RISE HEIGHT OF AN UPWARD HEAVY-GAS JET

Statement

A jet of gas heavier than the surrounding air leaves a source vertically upward. In the top-hat model with a Boussinesq point source, its upward velocity reaches zero at the height

H = (1/2) B(1/2, 4/5) √(2/(5α)) M₀^(3/4) / √|F|.

B is the beta function, B(x, y) = ∫ t^(x−1) (1−t)^(y−1) dt from t = 0 to 1. The factor (1/2) B(1/2, 4/5) equals 1.150.

Conventions

The height z is measured upward from the source. At each height the jet has radius b, upward velocity w and density ρ, all uniform across its section. The air has density ρₐ. The reduced gravity is g′ = g(ρₐ − ρ)/ρₐ, positive for light gas and negative for heavy gas. The fluxes, written without the common factor π, are

Q = b²w (volume), M = b²w² (momentum), F = b²wg′ (buoyancy).

The subscript 0 marks source values. A point source has Q₀ = 0 with finite M₀ > 0 and F < 0.

Premises

1. The flow is steady and slender, and the air is still and of uniform density.
2. Air enters through the side of the jet with speed αw, where α is a positive constant. It brings no vertical momentum, and gas that has fallen back is not drawn in.
3. Jet and air are ideal gases at the same temperature and pressure, and they do not react.
4. The Boussinesq approximation replaces ρ by ρₐ in the momentum flux and keeps the density difference in the weight.
5. Drag is left out, and the pressure in the jet is that of the air at the same height.

PROBLEM 1. The flux equations

Show that, as long as w > 0,

dQ/dz = 2α√M, dM/dz = FQ/M, dF/dz = 0.

Solution

Take a slice of the jet of thickness dz. Its side has area 2πb dz, so air enters at the volume rate 2πb αw dz. Ideal gases at equal temperature and pressure mix without a change of total volume. The volume balance, divided by π, is therefore

d(b²w)/dz = 2αbw.

Since bw = √M, this is the first equation.

The mass balance of the same slice is

d(ρb²w)/dz = 2αbwρₐ.

Multiply the volume balance by the constant ρₐ and subtract the mass balance:

d[(ρₐ − ρ)b²w]/dz = 0.

Multiplication by g/ρₐ gives dF/dz = 0. Entrainment dilutes the density difference but leaves its flux unchanged.

The net upward force on the slice is its buoyancy minus its weight, πb²g(ρₐ − ρ) dz. It equals the change in momentum flux. With ρ replaced by ρₐ in that flux,

d(b²w²)/dz = b²g′.

The right side follows from the fluxes: FQ/M = (b²wg′)(b²w)/(b²w²) = b²g′. This is the second equation. For heavy gas F < 0, so M falls with height while Q grows.

PROBLEM 2. Volume flux at the top

For a point source, find M as a function of Q, and find the volume flux Qₘ at which the upward motion ends.

Solution

Divide the momentum equation by the volume equation and write F = −|F|:

dM/dQ = −|F|Q / (2αM^(3/2)).

Separate the variables:

M^(3/2) dM = −(|F|/(2α)) Q dQ.

Integrate from the source, where Q = 0 and M = M₀:

(2/5)(M₀^(5/2) − M^(5/2)) = |F|Q²/(4α).

Hence

M^(5/2) = M₀^(5/2) − 5|F|Q²/(8α).

The momentum flux vanishes at

Qₘ = √(8α/(5|F|)) M₀^(5/4),

and the relation takes the compact form

M = M₀ (1 − Q²/Qₘ²)^(2/5).

At this point w = M/Q = 0. The reduced gravity is F/Qₘ, which is still negative, so the gas there is heavier than air and the net force on it points downward. The radius b = Q/√M grows without bound as M → 0. The slenderness premise therefore fails close to the top, and H is the level at which the model's velocity vanishes.

PROBLEM 3. The height as a beta function

Integrate the volume equation to obtain H. Express the result through the source radius b₀, velocity w₀ and reduced gravity g₀′ when the fluxes M₀ and F are those of a real opening.

Solution

From Problem 1, dz = dQ/(2α√M). Insert M from Problem 2 and set q = Q/Qₘ:

H = [Qₘ/(2α√M₀)] ∫ (1 − q²)^(−1/5) dq, from q = 0 to 1.

The integral converges at q = 1 because the exponent −1/5 is larger than −1. With t = q², dq = (1/2)t^(−1/2) dt, so the integral becomes

(1/2) ∫ t^(−1/2) (1−t)^(−1/5) dt = (1/2) B(1/2, 4/5).

The factor in front is

Qₘ/(2α√M₀) = √(8α/(5|F|)) M₀^(5/4) / (2α√M₀) = √(2/(5α)) M₀^(3/4)/√|F|.

The product is the stated height H.

For an opening with uniform exit values, M₀ = b₀²w₀² and |F| = b₀²w₀|g₀′|. Then

M₀^(3/4)/√|F| = w₀ √(b₀/|g₀′|),

and

H = K w₀ √(b₀/(α|g₀′|)), K = (1/2) B(1/2, 4/5) √(2/5) = 0.727.

At a fixed opening and a fixed gas mixture, H is proportional to w₀. At a fixed volume flow, w₀ varies as b₀^(−2), and H varies as b₀^(−3/2). Halving the radius then raises H by the factor 2√2.

PROBLEM 4. A duct of finite radius

A duct delivers a volume flux Q₀ > 0 together with M₀ and F. Find the rise height H_d above its mouth under the same premises, and show that it is smaller than the point-source height H.

Solution

The integration of Problem 2 now starts at Q = Q₀:

Q² = Q₀² + (8α/(5|F|))(M₀^(5/2) − M^(5/2)).

Define μ = M/M₀ and

σ = Q₀²/Qₘ² = 5|F|Q₀²/(8αM₀^(5/2)) = 5b₀|g₀′|/(8αw₀²),

with Qₘ as in Problem 2. Then

Q = Qₘ √(1 + σ − μ^(5/2)).

The momentum equation gives dz = −M dM/(|F|Q). Integrate from μ = 1 at the mouth to μ = 0 at the top:

H_d = [M₀²/(|F|Qₘ)] ∫ μ dμ/√(1 + σ − μ^(5/2)), from μ = 0 to 1.

Insertion of Qₘ gives

H_d = √(5/(8α)) [M₀^(3/4)/√|F|] ∫ μ dμ/√(1 + σ − μ^(5/2)).

For every μ between 0 and 1 the integrand decreases as σ grows. Hence H_d is smaller than its value at σ = 0.

That value is H. With σ = 0 and t = μ^(5/2), the integral becomes

(2/5) ∫ t^(−1/5) (1−t)^(−1/2) dt = (2/5) B(4/5, 1/2).

The beta function is symmetric in its arguments, and (2/5)√(5/(8α)) = (1/2)√(2/(5α)). This recovers the statement from the momentum equation, whereas Problem 3 used the volume equation.

At the top of the duct jet the volume flux is Qₘ√(1 + σ). For a source gas that is absent from the air, the amount carried upward per unit time is constant, so its mole fraction x satisfies xQ = x₀Q₀. Its value at the top is

x_top = x₀ √(σ/(1 + σ)).

PROBLEM 5. When is CF₄ in nitrogen a heavy gas?

Find g₀′ for a mixture with CF₄ mole fraction x₀ in nitrogen, released into air at the same temperature and pressure. Find the mole fraction xₙ at which the mixture has the density of air.

Solution

At equal temperature and pressure, the density of an ideal gas is proportional to its mean molecular mass. Let m_C, m_N and m_a be the masses of CF₄, N₂ and the mean air molecule. The mixture has the mean mass x₀m_C + (1 − x₀)m_N, so

g₀′ = g[1 − (x₀m_C + (1 − x₀)m_N)/m_a].

Setting g₀′ = 0 gives

xₙ = (m_a − m_N)/(m_C − m_N),

and therefore

g₀′ = −g(x₀ − xₙ)(m_C − m_N)/m_a.

Take dry model air with an assumed oxygen mole fraction of 21 percent and nitrogen as the remainder. The atomic masses are 12.011 amu for C, 18.998 amu for F, 14.007 amu for N and 15.999 amu for O. They give

m_C = 88.003 amu,
m_N = 28.014 amu,
m_a = 28.851 amu,
xₙ = 1.39 percent.

A mixture with x₀ > xₙ leaves the duct as a heavy gas. With x₀ < xₙ the mixture is lighter than this air, F is positive, and the momentum flux grows with height instead of falling to zero.

PROBLEM 6. CF₄ diluted to 5 percent in nitrogen

A vertical duct of radius 10 cm releases nitrogen with 5 percent CF₄ (mole fraction) upward at 4 m/s into the model air of Problem 5. The exit velocity is uniform, g = 9.81 m/s², and the entrainment coefficient is assumed to be α = 0.1. Find the point-source height, the height with the duct radius taken into account, and the CF₄ fraction at the top.

Solution

The mean molecular mass of the mixture is 31.01 amu. It exceeds m_a, so the jet is heavy. Problem 5 gives

g₀′ = −0.735 m/s².

The relative density excess at the mouth is |g₀′|/g = 7.50 percent. This is the relative change made there by replacing ρ with ρₐ, measured against ρₐ. Above the mouth the excess falls, because |g′| = |F|/Q and Q grows.

The source fluxes are

Q₀ = b₀²w₀ = 0.0400 m³/s,
M₀ = b₀²w₀² = 0.160 m⁴/s²,
F = b₀²w₀g₀′ = −0.0294 m⁴/s³.

The point-source formula gives

H = 3.39 m.

For the finite duct, σ = 0.0287. The integral of Problem 4 then gives

H_d = 2.92 m.

The point-source value is the larger one, as Problem 4 requires. Relative to H, the duct radius lowers the rise by 13.8 percent.

How does the effect of the duct radius on the rise height change with the exit velocity? The plot shows H and H_d against w₀ for a duct radius of 10 cm, a CF₄ fraction of 5 percent and α = 0.1. H is proportional to w₀, while H_d stays below it, and the shortfall relative to H is largest at low exit velocity.

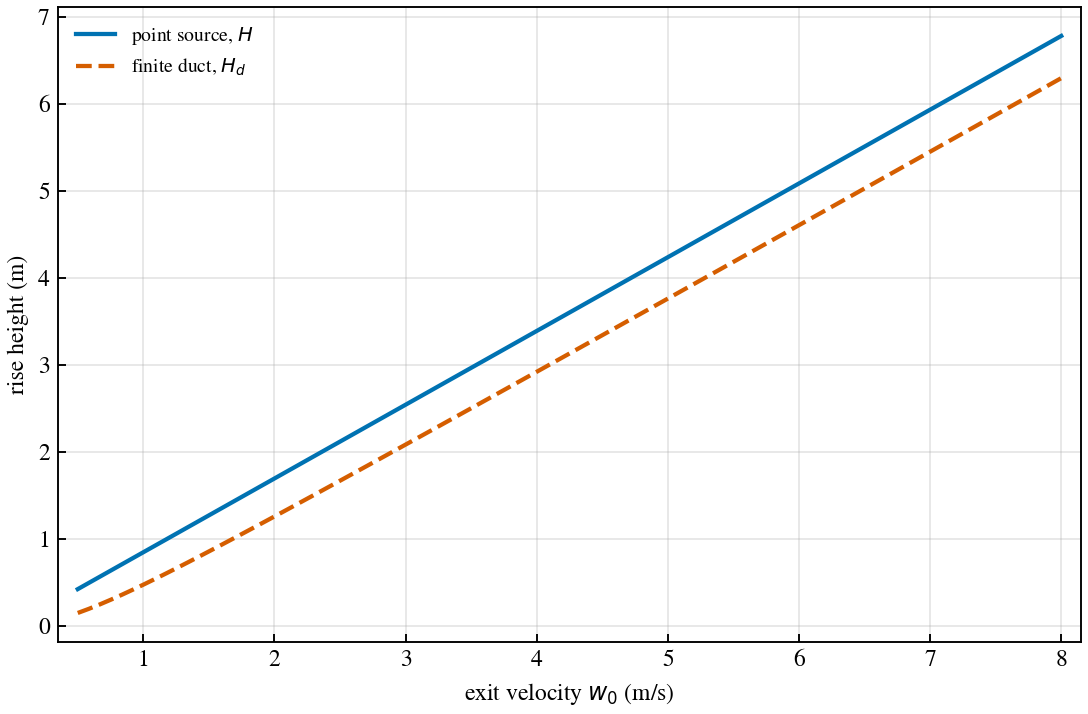

The CF₄ mole fraction at the top of the duct jet is

x_top = 0.836 percent.

This value lies below xₙ, yet the gas at the top is heavier than air. The threshold xₙ refers to dilution with nitrogen, whereas the rising jet is diluted with air, and its buoyancy flux F remains negative. The gas that has reached the top is therefore pulled downward again.

Two changes of the release follow from the point-source formula. Doubling the CF₄ fraction at the same radius and velocity multiplies H by

√((x₀ − xₙ)/(2x₀ − xₙ)) = 0.647.

Doubling the exit velocity at the same radius and composition doubles H, to 6.78 m. Both heights H and H_d rest on the assumed α and air composition and are results of this model. A halved α would raise H by the factor √2.